# Electron–phonon energy transfer: the assumption of small phonon energies

## Problem

A laser pulse leaves the electrons of a metal film at temperature $T_e$ and the lattice at $T_L<T_e$. With $g$ the density of states at the Fermi level (both spins, per volume) and $\lambda\langle\omega^2\rangle$ a moment of the Eliashberg function, the power per volume passed to the lattice is

$$P_0=G_0\,(T_e-T_L),\qquad G_0=\pi\hbar k\,\lambda\langle\omega^2\rangle\,g .$$

This form assumes phonon energies small compared with $kT_e$ and $kT_L$.

- **(a)** Derive the power without this assumption.
- **(b)** Show where the assumption enters, and recover $G_0$ and the electron relaxation rate.
- **(c)** Derive the first correction.
- **(d)** Show that the correction bounds the error of $P_0$.
- **(e)** Evaluate it for a model of a niobium film, and find the delay it causes in the cooling of the electrons.

**Conventions.** $P>0$ means that energy leaves the electrons. The Eliashberg function $\alpha^2F(\omega)$ is dimensionless, $\omega$ is an angular frequency, and

$$\lambda=2\int_0^\infty\frac{\alpha^2F(\omega)}{\omega}\,d\omega,\qquad \langle\omega^n\rangle=\frac{2}{\lambda}\int_0^\infty\omega^{n-1}\alpha^2F(\omega)\,d\omega .$$

**Premises kept throughout.** The electrons have a Fermi–Dirac distribution $f$ at $T_e$ and the phonons a Bose–Einstein distribution at $T_L$. One-phonon transitions follow the golden rule. The density of states and the averaged squared matrix element keep their Fermi-level values at all contributing energies, and energy integrals extend over the whole axis.

## Solution (a): power for any phonon energy (5 marks)

In a volume $V$, with sums over the orbital states of one spin,

$$\alpha^2F(\omega)=\frac{2}{gV}\sum_{k,k',\nu}|M_{kk'\nu}|^2\,\delta(\hbar\omega-\hbar\omega_{k-k',\nu})\,\delta(\varepsilon_k-\varepsilon_F)\,\delta(\varepsilon_{k'}-\varepsilon_F).$$

An electron that falls from $\varepsilon+\hbar\omega$ to $\varepsilon$ emits a phonon, and the reverse transition absorbs one. Write $N_e$ and $N_L$ for the Bose function

$$N(\omega,T)=\frac{1}{e^{\hbar\omega/kT}-1}$$

at $T_e$ and $T_L$. Here $N_L$ is the phonon occupation, while $N_e$ will arise from the electron distribution. The golden rule, with a factor 2 for spin, gives

$$P=2\pi g\int_0^\infty d\omega\,\alpha^2F(\omega)\,\hbar\omega\,J(\omega),$$

$$J=\int_{-\infty}^{\infty}d\varepsilon\,\Big\{(N_L+1)f(\varepsilon+\hbar\omega)[1-f(\varepsilon)]-N_L f(\varepsilon)[1-f(\varepsilon+\hbar\omega)]\Big\}.$$

Two identities of the Fermi function reduce $J$:

$$f(\varepsilon+\hbar\omega)[1-f(\varepsilon)]=N_e\,[f(\varepsilon)-f(\varepsilon+\hbar\omega)],$$

$$f(\varepsilon)[1-f(\varepsilon+\hbar\omega)]=(N_e+1)\,[f(\varepsilon)-f(\varepsilon+\hbar\omega)].$$

The integral of $f(\varepsilon)-f(\varepsilon+\hbar\omega)$ over $\varepsilon$ is $\hbar\omega$. Hence

$$J=\hbar\omega\,[N_e(N_L+1)-(N_e+1)N_L]=\hbar\omega\,(N_e-N_L),$$

and

$$P=2\pi\hbar^2 g\int_0^\infty d\omega\,\omega^2\,\alpha^2F(\omega)\,[N(\omega,T_e)-N(\omega,T_L)].\tag{1}$$

No step has compared $\hbar\omega$ with $kT_e$ or $kT_L$.

## Solution (b): where the assumption enters (3 marks)

The assumption enters when the Bose functions in (1) are replaced by their leading terms at small $\hbar\omega/kT$:

$$N(\omega,T)\to\frac{kT}{\hbar\omega}-\frac12 .$$

The constant $-\tfrac12$ cancels in the difference, and (1) becomes

$$P_0=2\pi\hbar k g\,(T_e-T_L)\int_0^\infty\omega\,\alpha^2F(\omega)\,d\omega=\pi\hbar k\,\lambda\langle\omega^2\rangle g\,(T_e-T_L).$$

This is the stated $G_0$. The flat density of states gives the electronic heat capacity per volume

$$C_e=gk^2T_e\int_{-\infty}^{\infty}\frac{x^2e^x}{(e^x+1)^2}\,dx=\frac{\pi^2}{3}k^2gT_e .$$

With $C_e\,dT_e/dt=-P_0$, the relaxation rate is

$$\gamma_0=\frac{G_0}{C_e}=\frac{3\hbar\lambda\langle\omega^2\rangle}{\pi kT_e},\qquad \frac{dT_e}{dt}=-\gamma_0\,(T_e-T_L).$$

The density of states $g$ has cancelled from $\gamma_0$.

## Solution (c): the first correction (4 marks)

The next term of the Bose function is linear in $\hbar\omega/kT$:

$$N(\omega,T)=\frac{kT}{\hbar\omega}-\frac12+\frac{\hbar\omega}{12\,kT}+\dots$$

Its contribution to the difference is

$$\frac{\hbar\omega}{12k}\left(\frac1{T_e}-\frac1{T_L}\right)=-\frac{\hbar\omega}{12k}\,\frac{T_e-T_L}{T_eT_L}.$$

Insertion in (1) produces the integral $\int\omega^3\alpha^2F\,d\omega=\lambda\langle\omega^4\rangle/2$. Therefore

$$\boxed{P\simeq G_0(T_e-T_L)\,(1-c),\qquad c=\frac{\hbar^2\langle\omega^4\rangle}{12\,k^2\langle\omega^2\rangle\,T_eT_L}}\tag{2}$$

The relaxation rate acquires the same factor, $\gamma\simeq\gamma_0(1-c)$, because $C_e$ does not depend on the phonons.

Three consequences follow from (2).

- The correction lowers the transfer rate.
- It is of second order in the phonon energy, since the constant term of $N$ cancelled.
- It depends on the product $T_eT_L$. At fixed $T_L$ it falls as $1/T_e$, so it is larger late in the cooling than at its start.

## Solution (d): a bound on the error (4 marks)

Let $x_e=\hbar\omega/kT_e$ and $x_L=\hbar\omega/kT_L$. The partial-fraction expansion of the hyperbolic cotangent gives

$$N+\frac12=\frac12\coth\frac x2=\frac1x+\sum_{n=1}^{\infty}\frac{2x}{x^2+a_n^2},\qquad a_n=2\pi n .$$

Subtract the expression for $x_L$ from that for $x_e$ and factor out the leading term:

$$N_e-N_L=\left(\frac1{x_e}-\frac1{x_L}\right)(1-s),$$

$$s=2x_ex_L\sum_{n=1}^{\infty}\frac{a_n^2-x_ex_L}{(x_e^2+a_n^2)(x_L^2+a_n^2)}.$$

Suppose $x_ex_L<4\pi^2$ for every phonon in the spectrum. Each term of the sum is then positive and smaller than $1/a_n^2$. Since $2\sum_n 1/a_n^2=1/12$,

$$0<s<\frac{x_ex_L}{12}.$$

The relative shortfall of the full power is the average of $s$ with the non-negative weight $\omega\,\alpha^2F(\omega)$. The same average of $x_ex_L/12$ is $c$. Thus

$$0<S<c,\qquad S\equiv1-\frac{P}{G_0(T_e-T_L)}.\tag{3}$$

The first correction is therefore an upper bound on the relative shortfall.

## Solution (e): size in the film (4 marks)

**Model.** The film is a model metal with an assumed coupling $\lambda=$ 1. Its assumed spectrum is $\alpha^2F=\lambda(\omega/\Omega)^2$ up to a cutoff $\Omega$ and zero above it, with an assumed cutoff energy $\hbar\Omega=$ 25 meV. The density of states is assumed to be $g=$ 8 × 10²² eV$^{-1}$ cm$^{-3}$. The numbers below belong to this model.

The moments are

$$\langle\omega^2\rangle=\frac{2}{\Omega^2}\int_0^\Omega\omega^3d\omega=\frac{\Omega^2}{2},\qquad \langle\omega^4\rangle=\frac{2}{\Omega^2}\int_0^\Omega\omega^5d\omega=\frac{\Omega^4}{3},$$

so that

$$c=\frac{(\hbar\Omega)^2}{18\,k^2T_eT_L}.$$

The uncorrected coefficient is $G_0=$ 1.65 × 10¹⁸ W m$^{-3}$ K$^{-1}$. The lattice is held at $T_L=$ 300 K by a heat bath. The table compares $c$ with the shortfall $S$ obtained by integrating (1) numerically.

| $T_e$ (K) | First correction $c$ (%) | Full shortfall $S$ (%) |
|---|---|---|
| 2000 | 0.779 | 0.769 |
| 1000 | 1.56 | 1.53 |
| 400 | 3.90 | 3.79 |

In each row $S$ lies below $c$, as (3) requires.

The first correction $c$ is compared with the full shortfall $S$ in the figure as the cutoff energy $\hbar\Omega$ varies, with the shape of the spectrum kept and the temperatures fixed at $T_e=$ 400 K and $T_L=$ 300 K. The two curves nearly coincide up to the model's cutoff of 25 meV. At larger cutoff energies $c$ rises increasingly above $S$, so it remains a bound but becomes a poorer estimate.

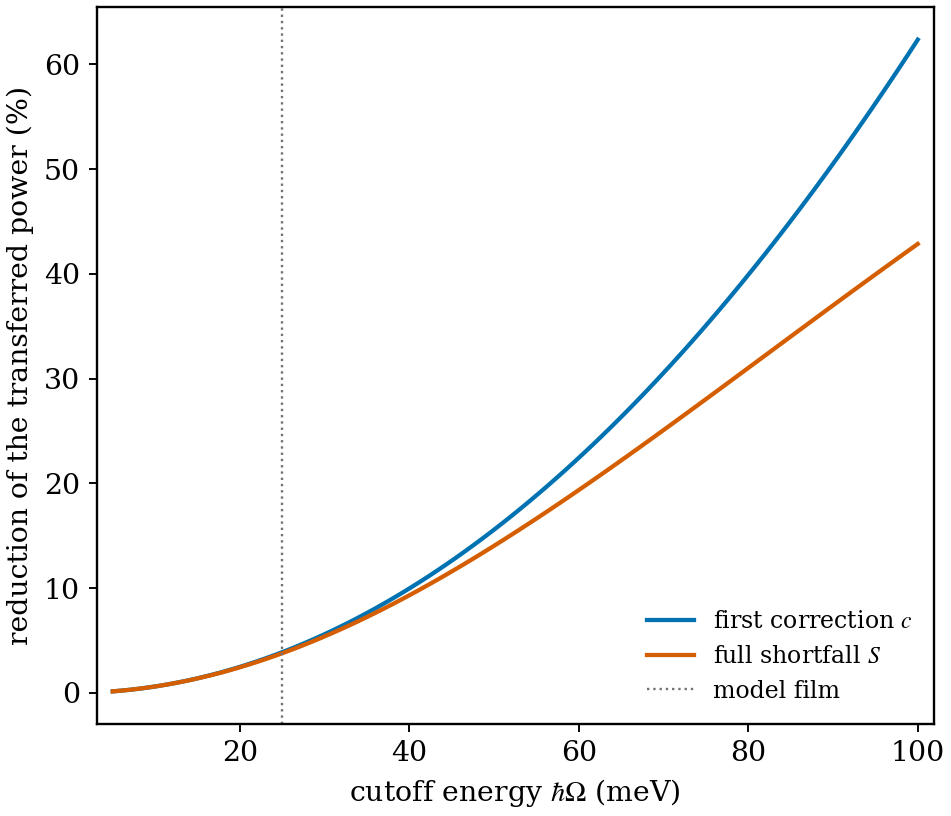

**Cooling time.** After the pulse, let the film be uniform and let the electrons lose energy to the lattice alone. Define

$$A=\frac{3\hbar\lambda\langle\omega^2\rangle}{\pi k},\qquad B=cT_e=\frac{\hbar^2\langle\omega^4\rangle}{12k^2\langle\omega^2\rangle T_L}.$$

Both are constant during the cooling, and (2) gives

$$\frac{dT_e}{dt}=-A\,\frac{T_e-T_L}{T_e}\left(1-\frac{B}{T_e}\right).$$

For cooling from $T_1$ to $T_2>T_L$, expansion to first order in $B$ yields $t=t_0+\delta t$ with

$$t_0=\frac1A\left[T_1-T_2+T_L\ln\frac{T_1-T_L}{T_2-T_L}\right],$$

$$\delta t=\frac1A\int_{T_2}^{T_1}\frac{B\,dT_e}{T_e-T_L}=\frac{B}{A}\ln\frac{T_1-T_L}{T_2-T_L}.$$

In the model $A=$ 5.26 K/fs and $B=$ 15.6 K. For cooling from 2000 K to 400 K, the uncorrected time is $t_0=$ 466 fs and the delay is $\delta t=$ 8.39 fs, or 1.80 % of $t_0$. Integration of the cooling equation with the full power (1) gives a delay of 8.42 fs.

**Answer.** Dropping the assumption of small phonon energies multiplies both the transfer coefficient and the relaxation rate by $1-c$ to first order. In the model film the reduction grows from 0.779 % at 2000 K to 3.90 % at 400 K, and it lengthens the cooling between these temperatures by 1.80 %.